Dear colleague,

A device layer of vanishing thickness, bonded between a substrate $s$ and an encapsulant $e$, stays unstrained in pure plane-strain bending when

$$Y_sh_s^2=Y_eh_e^2,$$

where $Y$ is the plane-strain modulus and $h$ the thickness of a layer. For your silicon die between glass and epoxy, whose thickness $t$ is finite, the corresponding condition is $Y_sh_s(h_s+t)=Y_eh_e(h_e+t)$, and it removes the bending strain from the midplane of the die.

Both statements rest on the following premises and conventions.

- The sheet lies in the $xy$ plane and is bent along $x$, with $y$ running across its width. The $z$ axis points from the substrate to the encapsulant, which I call upward.
- Each layer is homogeneous and linearly elastic, covers the whole sheet and is perfectly bonded to its neighbours. The substrate and the encapsulant are isotropic.
- I use linear plate theory at points far from the edges. Strains are small, normals stay straight and normal, and $\sigma_{zz}=0$, so the in-plane strains are continuous and linear in $z$ through the whole stack.
- Tension is positive. A curvature $\kappa$ is positive when the strain increases upward, so that the encapsulant side is convex.
- Forces and moments are taken per unit width.
- Unless a problem says otherwise, the flat stack is free of stress, and the wide sheet is held in plane strain, $\varepsilon_{yy}=0$, while it is bent.

## Problem 1. The modulus of a wide sheet

*Find the in-plane stress–strain law of an isotropic layer, and that of a cubic crystal with its surface normal along [001] and $x$ along [110]. Identify the plane-strain modulus and the biaxial modulus.*

**Solution.** For an isotropic layer with Young's modulus $E$ and Poisson ratio $\nu$, Hooke's law with $\sigma_{zz}=0$ reads $E\varepsilon_{xx}=\sigma_{xx}-\nu\sigma_{yy}$ and $E\varepsilon_{yy}=\sigma_{yy}-\nu\sigma_{xx}$. Solving for the stresses gives

$$\sigma_{xx}=Y\varepsilon_{xx}+P\varepsilon_{yy},\qquad \sigma_{yy}=P\varepsilon_{xx}+Y\varepsilon_{yy},\tag{1}$$

with

$$Y=\frac{E}{1-\nu^2},\qquad P=\nu Y.\tag{2}$$

For the crystal, let 1, 2, 3 label the cube axes, and write $S=\varepsilon_{xx}+\varepsilon_{yy}$. Rotating the strain tensor about [001] gives $\varepsilon_{11}=\varepsilon_{22}=S/2$ and $\varepsilon_{12}=(\varepsilon_{xx}-\varepsilon_{yy})/2$. The condition $\sigma_{33}=C_{12}S+C_{11}\varepsilon_{33}=0$ fixes $\varepsilon_{33}=-C_{12}S/C_{11}$. The in-plane stresses in the cube axes are then

$$\sigma_{11}=\sigma_{22}=\left(\frac{C_{11}+C_{12}}{2}-\frac{C_{12}^2}{C_{11}}\right)S,\qquad \sigma_{12}=C_{44}(\varepsilon_{xx}-\varepsilon_{yy}).$$

Rotating back gives $\sigma_{xx}=\sigma_{11}+\sigma_{12}$ and $\sigma_{yy}=\sigma_{11}-\sigma_{12}$. This has the form (1), and with the subscript $d$ for the device layer its coefficients are

$$Y_d=\frac{C_{11}+C_{12}}{2}-\frac{C_{12}^2}{C_{11}}+C_{44},\qquad P_d=Y_d-2C_{44}.\tag{3}$$

In plane strain, (1) reduces to $\sigma_{xx}=Y\varepsilon_{xx}$, so $Y$ is the plane-strain modulus. For equal strains along $x$ and $y$, the ratio of stress to strain is the biaxial modulus $M=Y+P$.

## Problem 2. The neutral plane of a stack

*Layer $i$ has modulus $Y_i$, thickness $h_i$ and its midplane at $z_i$. Find the strain under an axial force $N$ and a curvature $\kappa$, and the moment that produces this curvature.*

**Solution.** Write the strain as $\varepsilon_{xx}=\varepsilon_0+\kappa z$. The integral of a linear function over a layer is its midplane value times the thickness, so

$$N=\int\sigma_{xx}\,dz=A\varepsilon_0+B\kappa,\qquad A=\sum_iY_ih_i,\qquad B=\sum_iY_ih_iz_i.$$

Eliminating $\varepsilon_0$ gives

$$\varepsilon_{xx}=\frac{N}{A}+\kappa\,(z-z_n),\qquad z_n=\frac{B}{A}.\tag{4}$$

Pure bending means $N=0$. The strain then vanishes on the neutral plane $z=z_n$, whose height is the mean of the midplane heights weighted with the stiffnesses $Y_ih_i$. Since $z_n$ does not contain $\kappa$, the same plane is neutral for either direction of bending. If your fixture also pulls on the sheet, that plane carries the strain $N/A$.

I take the moment about the neutral plane. The uniform strain $N/A$ contributes nothing to it, because $\int Y(z-z_n)\,dz=B-Az_n=0$. What remains is

$$m=\int\sigma_{xx}(z-z_n)\,dz=D\kappa,\qquad D=\sum_iY_ih_i\left[\frac{h_i^2}{12}+(z_i-z_n)^2\right],\tag{5}$$

which defines the bending stiffness $D$.

## Problem 3. The encapsulation condition

*Place a device layer of vanishing thickness at $z=0$, with the substrate in $-h_s<z<0$ and the encapsulant in $0<z<h_e$. Find the encapsulant thickness that leaves the device unstrained in pure bending, and find its effect on the rest of the sheet.*

**Solution.** At fixed modulus, the contribution of the device layer to $A$ and $B$ goes to zero with its thickness. The other two midplanes lie at $-h_s/2$ and $h_e/2$, so (4) gives

$$z_n=\frac{Y_eh_e^2-Y_sh_s^2}{2(Y_sh_s+Y_eh_e)}.$$

The device strain is $-\kappa z_n$. For $\kappa\neq0$ it vanishes if and only if

$$\boxed{Y_sh_s^2=Y_eh_e^2}\tag{6}$$

The required encapsulant thickness is therefore

$$h_0=r\,h_s,\qquad r=\sqrt{Y_s/Y_e}.$$

The squares express a balance of forces. With zero strain at the interface, the stress in each layer grows linearly with distance from it, and the two layers carry the forces $-\kappa Y_sh_s^2/2$ and $+\kappa Y_eh_e^2/2$. Pure bending requires these to cancel. Since $\varepsilon_{yy}$ is zero as well, (1) shows that the device is free of stress in both in-plane directions.

With $z_n=0$ and (6), the bending stiffness is

$$D=\frac{Y_sh_s^3+Y_eh_e^3}{3}=\frac{1+r}{3}\,Y_sh_s^3.$$

The bare substrate has $D=Y_sh_s^3/12$, so the encapsulant multiplies the moment needed for a given curvature by $4(1+r)$. It also moves the neutral plane from the middle of the substrate to its top. At a given curvature, the strain on the lower face of the substrate therefore doubles, from $-\kappa h_s/2$ to $-\kappa h_s$.

## Problem 4. A die of finite thickness

*Give the device layer a thickness $t$ and a modulus $Y_d$. Find the encapsulant thickness that minimises the largest strain in the die at a given curvature. Bound the strain that results if (6) is used instead.*

**Solution.** From here on I put $z=0$ on the midplane of the die. The three midplanes are at $z_s=-(h_s+t)/2$, $z_d=0$ and $z_e=(h_e+t)/2$. Equation (4) becomes

$$z_n=\frac{Y_eh_e(h_e+t)-Y_sh_s(h_s+t)}{2A},\qquad A=Y_sh_s+Y_dt+Y_eh_e.\tag{7}$$

The die occupies $|z|\le t/2$, and its strain has the largest magnitude on the face farther from the neutral plane:

$$\varepsilon_{\max}=|\kappa|\left(\frac t2+|z_n|\right).\tag{8}$$

This is smallest for $z_n=0$, that is, for

$$Y_sh_s(h_s+t)=Y_eh_e(h_e+t).\tag{9}$$

I call a stack that obeys (9) balanced. The modulus of the die is absent from (9) because the forces in its upper and lower halves cancel each other. The faces of a balanced die carry the strains $\pm\kappa t/2$, and by (8) no choice of encapsulant lowers them further.

The positive root of the quadratic (9) is

$$h_*=\sqrt{\frac{t^2}{4}+r^2h_s(h_s+t)}-\frac t2=r\,h_s+\frac{r-1}{2}\,t+O\!\left(\frac{t^2}{h_s}\right),\tag{10}$$

where the expansion is taken at fixed $r$. It returns $h_0$ as $t\to0$.

If you use $h_e=h_0$ with a finite die, the terms $Y_eh_e^2$ and $Y_sh_s^2$ cancel in (7) and leave

$$z_n=\frac t2\,\frac{Y_eh_0-Y_sh_s}{Y_sh_s+Y_dt+Y_eh_0}.\tag{11}$$

The second fraction has a magnitude below one, because a difference of two positive terms is smaller in magnitude than their sum. Condition (6) thus places the neutral plane inside the die for any positive moduli, and $\varepsilon_{\max}<|\kappa|t$. This bound goes to zero with $t$, which gives the thin-layer result its precise meaning.

## Problem 5. The tolerance on the encapsulant

*Find the range of encapsulant thickness, and of encapsulant modulus, for which the neutral plane stays inside the die.*

**Solution.** Differentiating (7) gives

$$\frac{\partial z_n}{\partial h_e}=\frac{Y_e}{A}\left(h_e+\frac t2-z_n\right),\qquad \frac{\partial z_n}{\partial Y_e}=\frac{h_e}{A}\,(z_e-z_n).$$

Both derivatives are positive, since the weighted mean $z_n$ lies below the highest midplane $z_e$, which lies below the top surface. The neutral plane therefore rises steadily as the encapsulant is made thicker or stiffer, and the ends of the range are reached when it crosses the faces of the die. Setting $z_n=-t/2$ and $z_n=+t/2$ in (7) gives, in that order,

$$Y_eh_e(h_e+2t)=Y_sh_s^2-Y_dt^2,\qquad Y_eh_e^2=Y_sh_s(h_s+2t)+Y_dt^2.\tag{12}$$

At fixed $Y_e$, the limiting thicknesses are

$$h_-=\sqrt{t^2+\frac{Y_sh_s^2-Y_dt^2}{Y_e}}-t,\qquad h_+=\sqrt{\frac{Y_sh_s(h_s+2t)+Y_dt^2}{Y_e}}.\tag{13}$$

The formula for $h_-$ applies when $Y_sh_s^2>Y_dt^2$. Otherwise the neutral plane lies in the die even without an encapsulant, and the lower limit is zero. At fixed $h_e$, the two equations (12) are linear in $Y_e$ and give the limiting moduli directly. Throughout either range, (8) gives $\varepsilon_{\max}\le|\kappa|t$, which is twice the minimum.

## Problem 6. Releasing the width

*Let a balanced sheet stay straight across its width, but allow the width to change freely. Find the strains on the midplane of the die in pure bending.*

**Solution.** A sheet that stays straight along $y$ has a transverse strain independent of $z$, so I write $\varepsilon_{yy}=\eta$ and $\varepsilon_{xx}=\varepsilon_0+\kappa z$. Define $A'=\sum_iP_ih_i$ and $B'=\sum_iP_ih_iz_i$. The net forces along $x$ and $y$ must both vanish. Integrating (1) through the thickness, with $B=0$ for the balanced stack, gives

$$A\varepsilon_0+A'\eta=0,\qquad A'\varepsilon_0+A\eta+B'\kappa=0.$$

A positive elastic energy requires $|P_i|<Y_i$, so $A^2>A'^2$ and the solution is unique:

$$\varepsilon_0=\frac{A'B'}{A^2-A'^2}\,\kappa,\qquad \eta=-\frac{AB'}{A^2-A'^2}\,\kappa.\tag{14}$$

The die contributes nothing to $B'$, since $z_d=0$. Inserting $P=\nu Y$ for the other two layers and using (9) gives

$$B'=\tfrac12(\nu_e-\nu_s)\,Y_sh_s(h_s+t).$$

When the two Poisson ratios are equal, both strains vanish, and the plane-strain result holds without any transverse force. When they differ, plane strain requires the transverse force $B'\kappa$, and releasing that force leaves the strains (14) on the midplane.

## Problem 7. Mismatch strain

*The stack is flat and free of stress at one temperature, and its temperature then changes uniformly by $\Delta T$. With constant expansion coefficients $\alpha_i$, find the curvature of the free sheet and the elastic strain on the midplane of the die.*

**Solution.** Layer $i$ on its own would take the strain $e_i=\alpha_i\Delta T$ in both in-plane directions. The law (1) is symmetric in $x$ and $y$, so within linear plate theory the free sheet takes equal strains and equal curvatures $K$ in the two directions. The relevant modulus is then $M_i=Y_i+P_i$. Let $z_b$ and $D_b$ be the quantities $z_n$ and $D$ of (4) and (5), with each $Y_i$ replaced by $M_i$. The stress in layer $i$ is

$$\sigma=M_i\left[\bar\varepsilon+K(z-z_b)-e_i\right],$$

where $\bar\varepsilon$ is the total strain at $z_b$. The term in $K$ drops out of the net force, and the term in $\bar\varepsilon$ drops out of the moment about $z_b$. Setting force and moment to zero gives

$$\bar\varepsilon=\frac{\sum_iM_ih_ie_i}{\sum_iM_ih_i},\qquad K=\frac{1}{D_b}\sum_iM_ih_i(z_i-z_b)\,e_i.\tag{15}$$

The elastic strain and the stress on the midplane of the die are

$$\varepsilon_T=\bar\varepsilon-Kz_b-e_d,\qquad \sigma_T=M_d\,\varepsilon_T.\tag{16}$$

The encapsulation condition does not remove this strain. For example, with $t\to0$ and $e_s=e_e$, equation (15) gives $K=0$ and $\bar\varepsilon=e_s$, so that $\varepsilon_T=e_s-e_d$ whatever the thicknesses are. Because the equations are linear, a further pure bending at constant $\varepsilon_{yy}$ adds the strain $\kappa(z-z_n)$, with $\kappa$ now the change of curvature. In a stack with mismatch, condition (9), or (6) in the limit $t\to0$, therefore makes the *change* of midplane strain on bending vanish.

## Problem 8. Your silicon die between glass and epoxy

*A (001) silicon die of thickness 20 µm lies on glass of thickness 100 µm and is covered with epoxy. The sheet is bent along [110] to a radius of 100 mm, with the epoxy side convex. Choose the epoxy thickness and find its tolerance. Then find the effects of releasing the width and of cooling the free sheet by 50 K from its stress-free state.*

*For silicon use the compiled values $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (Oses 2018), and $\alpha_d$ = 2.6 ppm/K (Kaye and Laby Online, NPL), taken as constant over the interval. For a model glass assume $E_s$ = 70 GPa, $\nu_s$ = 0.2 and $\alpha_s$ = 8 ppm/K. For a model epoxy assume $E_e$ = 3 GPa, $\nu_e$ = 0.35 and $\alpha_e$ = 60 ppm/K. The results for the stack are those of this model.*

**Solution.** Equations (2) and (3) give $Y_s$ = 72.9 GPa, $Y_e$ = 3.42 GPa and $Y_d$ = 170 GPa, so that $r$ = 4.62. The thin-layer condition (6) asks for $h_0$ = 462 µm of epoxy. The finite-die condition (9) asks for $h_*$ = 496 µm, and the first-order form of (10) gives 498 µm.

The table follows from (4), (5), (7) and (8), with $\kappa$ = 10 m⁻¹.

| Quantity | No epoxy | Condition (6) | Condition (9) |
|---|---|---|---|
| Epoxy thickness (µm) | 0 | 462 | 496 |
| Neutral plane $z_n$ (µm) | −40.9 | −4.66 | 0 |
| Largest die strain $\varepsilon_{\max}$ (%) | 0.0509 | 0.0147 | 0.0100 |
| Largest die stress $Y_d\varepsilon_{\max}$ (MPa) | 86.4 | 24.9 | 17.0 |
| Strain on the lower glass face (%) | −0.0691 | −0.105 | −0.110 |
| Bending stiffness $D$ (N m) | 0.0145 | 0.152 | 0.180 |

Without epoxy, the neutral plane lies in the glass and the whole die is in tension. Condition (6) brings the plane into the die, as (11) requires, but leaves the largest strain at 1.47 times its minimum. Condition (9) reaches that minimum, which is lower than the strain of the uncovered die by a factor of 5.09.

At the same curvature, the balanced stack needs 12.4 times the moment of the uncovered one, and the compression of the lower glass face rises by a factor of 1.59. The largest strain in the balanced stack is 0.506 % at the epoxy surface, so the premise of linear elasticity has to cover this value.

By (13), the neutral plane stays inside the die for epoxy thicknesses from 420 to 564 µm. At the thickness $h_*$ and fixed $\nu_e$, equations (12) allow $E_e$ to range from 2.18 to 3.88 GPa. Within either range, the bending strain of the die is at most 0.0200 %.

A sharp minimum at $h_*$ marks the balanced stack in the plot of $\varepsilon_{\max}$ against epoxy thickness, drawn from (7) and (8) for $t$ = 20 µm, $h_s$ = 100 µm and $\kappa$ = 10 m⁻¹. The strain falls from 0.0509 % without epoxy to 0.0100 % there, and rises again as the neutral plane moves above the midplane of the die. The curve lies below the line $\kappa t$ between $h_-$ and $h_+$, a range that includes the thin-layer choice $h_0$.

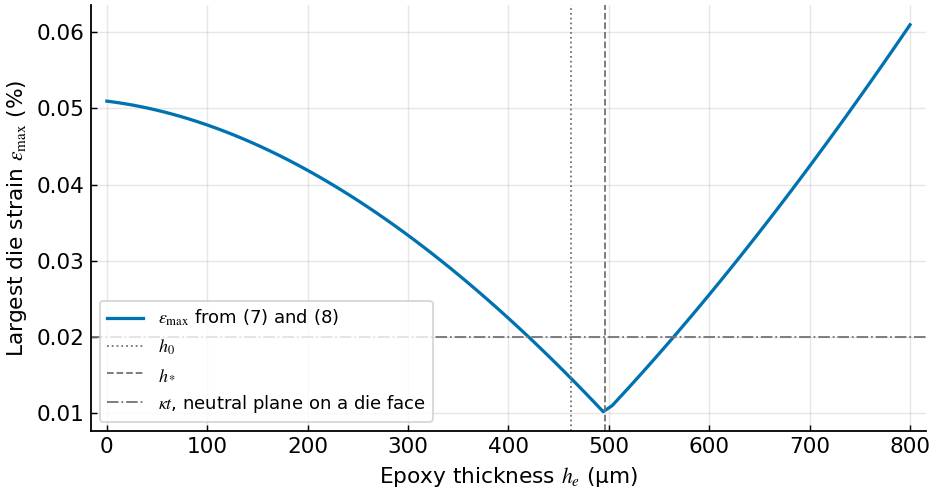

If you release the width of the balanced sheet, (14) gives the midplane strains $\varepsilon_0$ = 0.00100 % and $\eta$ = −0.00548 %. The transverse strain is the larger in magnitude, and amounts to 0.55 of the face strain $\kappa t/2$.

For the cooling, the biaxial moduli are $M_s$ = 87.5 GPa, $M_d$ = 180 GPa and $M_e$ = 4.62 GPa, which put $z_b$ at 4.48 µm in the balanced stack. Equation (15) gives $K$ = −6.36 m⁻¹, so the epoxy side becomes concave. Equation (16) gives $\varepsilon_T$ = −0.0581 % and a compressive biaxial stress $\sigma_T$ = −105 MPa on the midplane of the die.

In this model, 496 µm of epoxy thus puts the midplane of your die on the neutral plane and limits its plane-strain bending stress to ±17.0 MPa, while the cooling leaves a midplane stress 6.2 times as large in magnitude.